In a strong field, an electron or hole in silicon can gain enough energy to create a new electron–hole pair. Whether an avalanche sustains itself depends on how many successors each pair leaves before its carriers exit the layer.

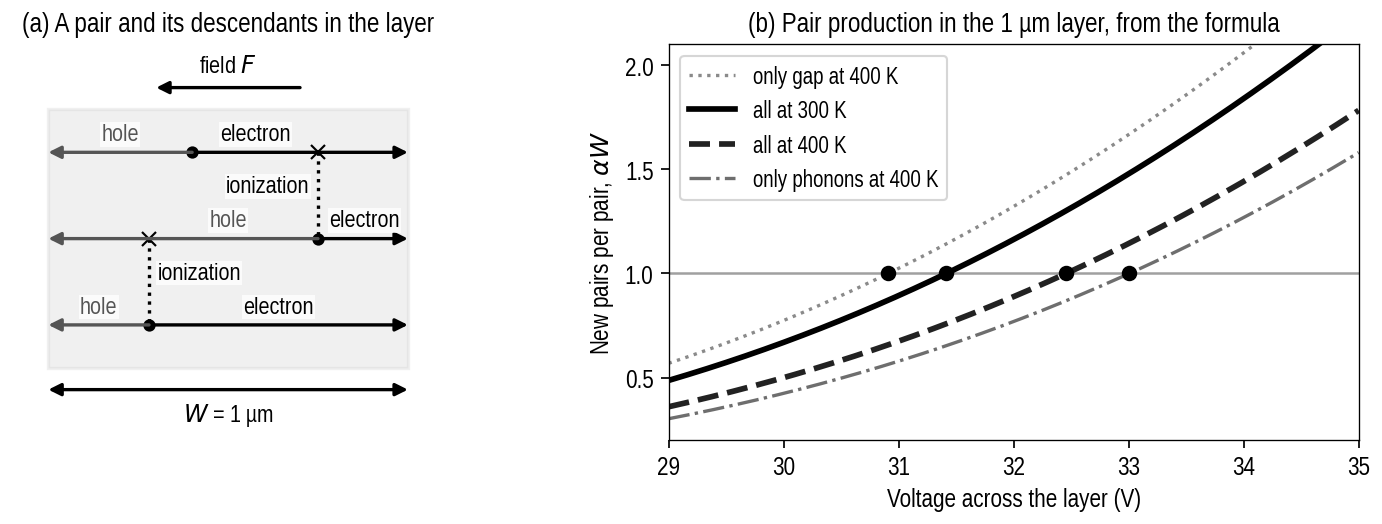

In any row of panel (a), add the electron's path to the hole's. The sum is the same wherever the pair was born. In a uniform field, if holes ionize as readily as electrons (real ones do so less), each pair therefore makes $\alpha W$ new pairs on average, where $\alpha$ is the number of ionizations per unit distance along the field and $W$ the layer width. While $\alpha W<1$, one initial pair leads to a finite total:

$$1+\alpha W+(\alpha W)^2+\dots=\frac{1}{1-\alpha W}.$$

Panel (b) shows $\alpha W$ from an approximate diffusion model. Breakdown at 300 K begins at the dot on the solid curve. Hold that voltage, warm the crystal to 400 K, and drop straight down to the dashed curve. Each pair now leaves only about three quarters of a successor, so the total is about four pairs and the avalanche dies out.

The two thin curves separate the causes. The narrower gap helps ionization, but more frequent phonon collisions redirect the carriers, so the field heats them less. At this voltage, the second effect wins.